## Appendix: Logarithmic lag with a non-uniform trap density

### Where uniformity enters

A storage gate of area $A$ at temperature $T$ covers interface traps of density $D(E)$ per area and energy, where $E$ is the depth below the conduction-band edge. At $t=0$ all traps with $0<E<E_m$ are filled. Each emits its electron independently at the rate $r=\nu e^{-x}$, where $x=E/kT$, $k$ is Boltzmann's constant and $\nu$ is independent of energy. An emptied trap is not refilled.

A trap is still occupied at time $t$ with probability $e^{-rt}$. The lag, defined as the mean number of electrons released between $t_1$ and $t_2$, is therefore

$$N=AkT\int_0^{x_m}D(kTx)\,W(x)\,dx,\qquad W=e^{-rt_1}-e^{-rt_2},\tag{1}$$

with $x_m=E_m/kT$. We take the lifetimes to span the window broadly, $\nu t_1\gg1$ and $\nu e^{-x_m}t_2\ll1$, and extend the integral to the whole $x$ axis. The parts so added are bounded at the end.

Writing $W=\int_{t_1}^{t_2}re^{-rt}\,dt$ and $|dx|=dr/r$ gives $\int W\,dx=\int_{t_1}^{t_2}dt/t=L$, where $L=\ln(t_2/t_1)$. Uniformity enters when a constant $D=D_{it}$ is taken outside the integral:

$$N_0=AD_{it}\,kT\ln(t_2/t_1).\tag{2}$$

Without that step, $D_{it}$ is replaced by the average of $D$ over the positive, normalised weight $W/L$. All other premises are kept below.

### The first correction

The moments of the weight follow from its generating function. For $s<1$, the same substitution gives

$$M(s)=\frac1L\int e^{sx}W\,dx=\frac{\nu^s}{L}\int_{t_1}^{t_2}dt\int_0^\infty r^{-s}e^{-rt}\,dr=(\nu t_1)^s\,\Gamma(1-s)\,\frac{e^{sL}-1}{sL}.\tag{3}$$

With Euler's constant $\gamma$, we have $\ln\Gamma(1-s)=\gamma s+\pi^2s^2/12+O(s^3)$. The logarithm of the last factor is $sL/2+s^2L^2/24+O(s^4)$. The mean depth and the variance of the emitting traps' weight are thus

$$\bar E=E_1+\tfrac12kTL,\qquad \sigma_E^2=(kT)^2\left(\frac{\pi^2}{6}+\frac{L^2}{12}\right),\tag{4}$$

where $E_1=kT[\ln(\nu t_1)+\gamma]$ is the limit of $\bar E$ as $t_2\to t_1$.

Let $D$ be smooth, and expand it about $E_1$, which does not depend on $t_2$. Denote its value and derivatives there by $D_1$, $D_1'$ and $D_1''$. Averaging term by term with (4) yields

$$N=AkTL\left[D_1+\tfrac12D_1'\,kTL+D_1''(kT)^2\left(\frac{L^2}{6}+\frac{\pi^2}{12}\right)+\dots\right].\tag{5}$$

Identifying $D_{it}$ in (2) with $D_1$, the first correction is

$$\boxed{\;\Delta N=\tfrac12A\,D_1'\,(kT)^2\ln^2(t_2/t_1)\;}\tag{6}$$

It is quadratic in the logarithm and has the sign of the slope. A density that falls with depth bends the curve of $N$ against $\ln t_2$ below its initial tangent.

### A profile summed to all orders

Take $D=D_1e^{-(E-E_1)/E_s}$ with $E_s>0$, and set $s=-kT/E_s$. Equation (3) then gives the whole integral:

$$\frac{N}{N_0}=e^{-\gamma s}\,\Gamma(1-s)\,\frac{e^{sL}-1}{sL}=1+\frac{sL}{2}+s^2\left(\frac{L^2}{6}+\frac{\pi^2}{12}\right)+O(s^3).\tag{7}$$

The first-order term compares half the energy interval $kTL$ swept during the observation with the scale $E_s$.

If (2) is instead evaluated with $D_{it}=D(\bar E)$, giving $\bar N_0=N_0e^{sL/2}$, the first-order term cancels:

$$\frac{N}{\bar N_0}=1+\frac{\sigma_E^2}{2E_s^2}+O(s^3).\tag{8}$$

The same value of $D_{it}$ gives this cancellation for windows with the same product $t_1t_2$, since by (4) this product fixes $\bar E$. By (3), multiplying both times by ten multiplies $N$ by $10^s$, whereas a uniform density releases equal numbers in successive decades.

### Size for the storage gate

The gate is observed from 10 µs to 10 ms, so that $L$ = 6.91. The following are assumed parameters of a model gate, and the results are the model's: $T$ = 300 K, $A$ = 10 µm², $\nu$ = 10¹⁰ s⁻¹, $E_m$ = 0.7 eV and $D_1$ = 10¹⁰ cm⁻² eV⁻¹.

They give $E_1$ = 0.313 eV, $\bar E$ = 0.402 eV and $\sigma_E$ = 61.3 meV. The uniform law (2) predicts 179 electrons, or 59.5 per decade. The table lists the relative corrections for three assumed values of $E_s$.

| $E_s$ (eV) | $N/N_0-1$, first order (%) | Through second order (%) | Closed form (7) (%) | $N/\bar N_0-1$, closed form (%) |
|---|---|---|---|---|
| 2 | -4.46 | -4.32 | -4.32 | 0.05 |
| 0.5 | -17.86 | -15.51 | -15.73 | 0.75 |
| 0.2 | -44.64 | -29.98 | -33.00 | 4.70 |

In each row the first-order term overstates the deficit. Its magnitude is below a tenth of $N_0$ when $E_s>5kTL$, which here is 0.893 eV.

For $E_s$ = 0.5 eV, (6) removes 31.9 electrons, and the closed form leaves $N$ = 150. The three successive decades contribute 56.2, 49.9 and 44.3 electrons.

The lag $N$ of the model gate is plotted against $t_2$ on a logarithmic axis, with $t_1$ held at 10 µs, for $E_s$ = 0.5 eV and 0.2 eV. The uniform law (2) is a straight line, and the closed form (7) bends below it, the more strongly the smaller $E_s$ is. The first-order result $N_0+\Delta N$ follows the bend at first but overstates the deficit, leaving 99 electrons instead of 120 at $t_2$ = 10 ms for the steeper profile.

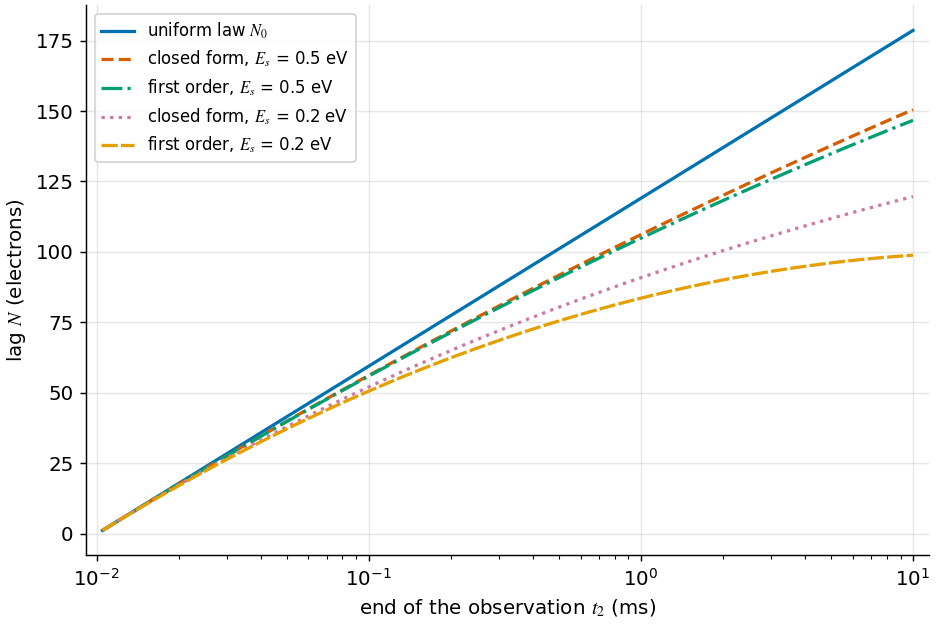

It remains to bound the extension of the integral for this profile. On the deep side, $W\le r(t_2-t_1)$. On the side $x<0$, $W\le e^{-\nu t_1(1-x)}$. In units of $AD_1kT$, the two added parts are therefore at most

$$\frac{\nu e^{-x_m}(t_2-t_1)}{1-s}\,e^{-(E_m-E_1)/E_s}\qquad\text{and}\qquad\frac{e^{E_1/E_s}\,e^{-\nu t_1}}{\nu t_1+s}.$$

For $E_s$ = 0.5 eV the first bound is a fraction 1.3 × 10⁻⁵ of $N$, and the second, with $\nu t_1$ = 1.00 × 10⁵, is smaller still. Together they amount to less than a thousandth of the slope correction (6).